\section*{Question}

A silicon nitride waveguide is bent into a closed ring and placed beside one straight bus waveguide, so that a single coupler joins them. Let $r$ be the amplitude fraction that passes straight through the coupler, and $a$ the amplitude fraction that survives one trip round the ring. I am told that the power leaving the bus vanishes on resonance when $r=a$, even if the coupler sends more than half of the incoming power straight on. How does this follow? And how do $r$ and $a$ fix the quality factor and the power circulating in the ring?

\section*{Answer}

The output is a sum of two waves: light that passes straight through the coupler, and light that leaks back out of the ring. On resonance they have opposite signs, and at $r=a$ they have equal size. The derivation below gives the full line shape, and the width and stored power follow from it.

\subsection*{Premises and conventions}

\begin{itemize}
\item The system is linear and in steady state. Each guide carries one mode in one polarisation, and nothing is reflected backwards.
\item Fields vary as $e^{-i\omega t}$ and are scaled so that $|E|^2$ is the guided power.
\item The coupler is lossless and symmetric. With real $r$ and $\kappa$ between 0 and 1, it obeys $r^2+\kappa^2=1$.
\item The ring has circumference $L$ and power attenuation coefficient $\alpha>0$, so $a=e^{-\alpha L/2}<1$.
\item The round-trip phase is $\phi=\beta L+\theta$, where $\beta$ is the propagation constant and $\theta$ is the common phase of the coupler.
\item Across one resonance, $r$, $a$, $\theta$ and the group index $n_g=c\,d\beta/d\omega$ are constant.
\end{itemize}

\subsection*{Step 1: solve for the fields}

Let $E_1$ enter the coupler from the bus and $E_2$ enter it from the ring. Let $E_1'$ and $E_2'$ leave it into the bus and the ring. Apart from the common phase, which has been counted in $\phi$ and does not affect the output power, the coupler gives
\begin{equation}
E_1'=rE_1+i\kappa E_2,\qquad E_2'=i\kappa E_1+rE_2 .
\label{coupler}
\end{equation}
The factor $i$ makes this matrix unitary, so the total power leaving equals the total power entering. The trip round the ring closes the system:
\begin{equation}
E_2=a e^{i\phi}E_2' .
\label{loop}
\end{equation}
Inserting (\ref{loop}) into the second part of (\ref{coupler}) gives $E_2'(1-ra e^{i\phi})=i\kappa E_1$. Since $ra<1$, the bracket is not zero, and
\begin{equation}
\frac{E_2'}{E_1}=\frac{i\kappa}{1-ra e^{i\phi}} .
\label{ring}
\end{equation}
The first part of (\ref{coupler}) then becomes
\begin{equation}
\frac{E_1'}{E_1}=r-\frac{\kappa^2 a e^{i\phi}}{1-ra e^{i\phi}}
=\frac{r-(r^2+\kappa^2)a e^{i\phi}}{1-ra e^{i\phi}}
=\frac{r-a e^{i\phi}}{1-ra e^{i\phi}} .
\label{amplitude}
\end{equation}

\subsection*{Step 2: find the transmitted power}

For real $p$ and $q$, $|p-qe^{i\phi}|^2=p^2-2pq\cos\phi+q^2$. Applying this to the numerator and denominator of (\ref{amplitude}) gives
\begin{equation}
T=\left|\frac{E_1'}{E_1}\right|^2
=\frac{a^2-2ra\cos\phi+r^2}{1-2ra\cos\phi+r^2a^2} .
\label{T}
\end{equation}
If the ring loss is removed by letting $a\to1$ at fixed $r<1$, numerator and denominator become equal and $T\to1$ at every phase. This is the all-pass property: the lossless ring changes the phase of the light but not its power.

\subsection*{Step 3: locate the zero}

With $\cos\phi=1-2\sin^2(\phi/2)$, the numerator of (\ref{T}) is
\begin{equation}
(r-a)^2+4ra\sin^2(\phi/2) .
\end{equation}
Both terms are non-negative. For $r,a>0$ their sum vanishes if and only if
\begin{equation}
\phi=2\pi m\quad\mbox{with integer }m,\qquad r=a .
\label{critical}
\end{equation}
The first condition is resonance and the second is critical coupling. In terms of power, the second reads $\kappa^2=1-a^2$: the coupled power fraction equals the fraction lost in one round trip.

The cancellation is visible in the first form of (\ref{amplitude}). On resonance the direct wave is $r$ and the wave leaking from the ring is $-\kappa^2a/(1-ra)$. At $r=a$ the latter becomes $-(1-a^2)a/(1-a^2)=-a$, which cancels the direct wave. A weak coupler can therefore produce a complete zero, because the field stored in the ring is larger than the field entering it.

\subsection*{Step 4: find the linewidth and loaded $Q$}

Subtracting (\ref{T}) from 1 gives
\begin{equation}
1-T=\frac{(1-r^2)(1-a^2)}{(1-ra)^2+4ra\sin^2(\phi/2)} .
\label{dip}
\end{equation}
This is largest at $\phi=2\pi m$. I define the full width $\delta\phi$ by the two points at which $1-T$ has half its largest value. There the two terms in the denominator are equal, so
\begin{equation}
\delta\phi=4\arcsin\frac{1-ra}{2\sqrt{ra}} .
\end{equation}
Now let $ra$ be close to 1. The argument is then small, and replacing the arcsine by its argument gives, to leading order,
\begin{equation}
\delta\phi\simeq\frac{2(1-ra)}{\sqrt{ra}},\qquad
\mathcal F\equiv\frac{\pi\sqrt{ra}}{1-ra}\simeq\frac{2\pi}{\delta\phi} .
\label{finesse}
\end{equation}
Here $\mathcal F$ is the finesse. Since $d\phi/d\omega=n_gL/c$, the width in angular frequency is $\delta\omega=c\,\delta\phi/(n_gL)$. With $\omega_0=2\pi c/\lambda$ and vacuum wavelength $\lambda$, the loaded quality factor is
\begin{equation}
Q=\frac{\omega_0}{\delta\omega}
\simeq\frac{\pi n_gL\sqrt{ra}}{\lambda(1-ra)} .
\label{Q}
\end{equation}

\subsection*{Step 5: compare with the intrinsic $Q$}

Disconnect the bus, so that $r=1$. Take the stored energy $U$ to travel at the group velocity $c/n_g$. It decays as $e^{-\alpha z}$ with distance $z$, hence $-dU/dt=\alpha cU/n_g$. Defining the intrinsic quality factor as $\omega_0$ times stored energy over dissipated power gives
\begin{equation}
Q_i=\frac{\omega_0U}{-dU/dt}=\frac{2\pi n_g}{\lambda\alpha} .
\label{Qi}
\end{equation}
At critical coupling, put $r=a=e^{-x}$ with $x=\alpha L/2$. Then $a/(1-a^2)=1/(2\sinh x)$, and (\ref{Q}) becomes
\begin{equation}
Q\simeq\frac{\pi n_gL}{2\lambda\sinh x}
=\frac{Q_i}{2}\,\frac{x}{\sinh x}
\;\longrightarrow\;\frac{Q_i}{2}\qquad(x\to0) .
\label{half}
\end{equation}
For small round-trip loss, critical coupling thus halves the quality factor: the bus drains the ring as fast as the internal loss does.

\subsection*{Step 6: find the circulating power}

Let $B$ be the power just after the coupler inside the ring, divided by the input power. On resonance, (\ref{ring}) gives
\begin{equation}
B=\frac{1-r^2}{(1-ra)^2},\qquad
\frac{\partial B}{\partial r}=\frac{2(a-r)}{(1-ra)^3} .
\label{B}
\end{equation}
At fixed $a$, $B$ rises with $r$ for $r<a$ and falls for $r>a$. Critical coupling therefore also maximises the circulating power. Its value there is
\begin{equation}
B_c=\frac{1}{1-a^2}=\frac{\mathcal F}{\pi a} .
\label{Bc}
\end{equation}
Energy conservation confirms this: the ring dissipates $B_c(1-a^2)=1$ times the input power, which leaves nothing for the output. Halfway round the ring the power has fallen by the factor $e^{-\alpha L/2}=a$, so the buildup at that point is $\mathcal F/\pi$. For $a$ close to 1, the buildup is thus about $\mathcal F/\pi$ everywhere in the ring.

\subsection*{Numerical illustration}

Consider a model silicon nitride ring with an assumed circumference of 0.1 cm, an assumed group index of 2.1 and an assumed propagation loss of 0.2 dB/cm. It is tuned to a resonance at a vacuum wavelength of 1550 nm.

A loss of $\ell$ decibels per unit length means $10\log_{10}(e^{\alpha L})=\ell L$, so $\alpha=\ell\ln(10)/10$. This gives $\alpha=$ 0.0461 cm$^{-1}$ and $a=$ 0.99770. Critical coupling requires $r=a$, or a coupled power fraction $\kappa^2$ of 0.459 percent. More than half of the incoming power therefore goes straight through the coupler, yet the resonant output is zero.

The remaining results at critical coupling are:

\begin{itemize}
\item The finesse (\ref{finesse}) is 682.
\item The intrinsic quality factor (\ref{Qi}) is 1.85 million, and the loaded one (\ref{Q}) is 0.924 million.
\item The linewidth $c/(\lambda Q)$ is 209 MHz, and the resonance spacing $c/(n_gL)$ is 143 GHz.
\item The power buildup is 217.6 just after the coupler and 217.1 halfway round.
\end{itemize}

If $\kappa^2$ is doubled while the ring is left unchanged, then $r<a$ and the cancellation is incomplete. Equation (\ref{T}) at $\phi=2\pi m$ then gives a transmitted power of 11.2 percent of the input.

The plot below shows the transmitted power (\ref{T}) against the frequency detuning from resonance for this ring, with its loss held fixed and $\kappa^2$ set to half, one and two times the critical value. Only the critically coupled ring reaches zero. The other two dips stop at nearly the same height, but the dip widens as $\kappa^2$ grows.

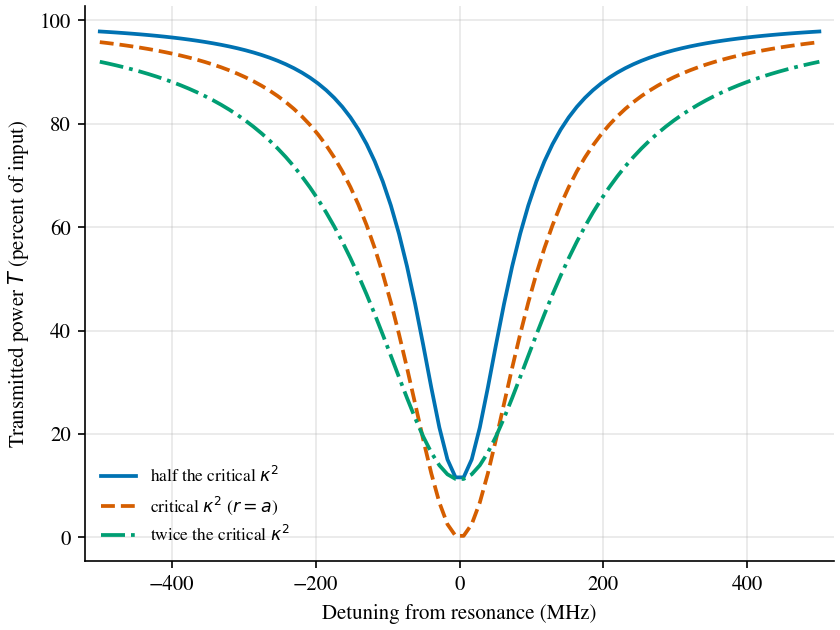

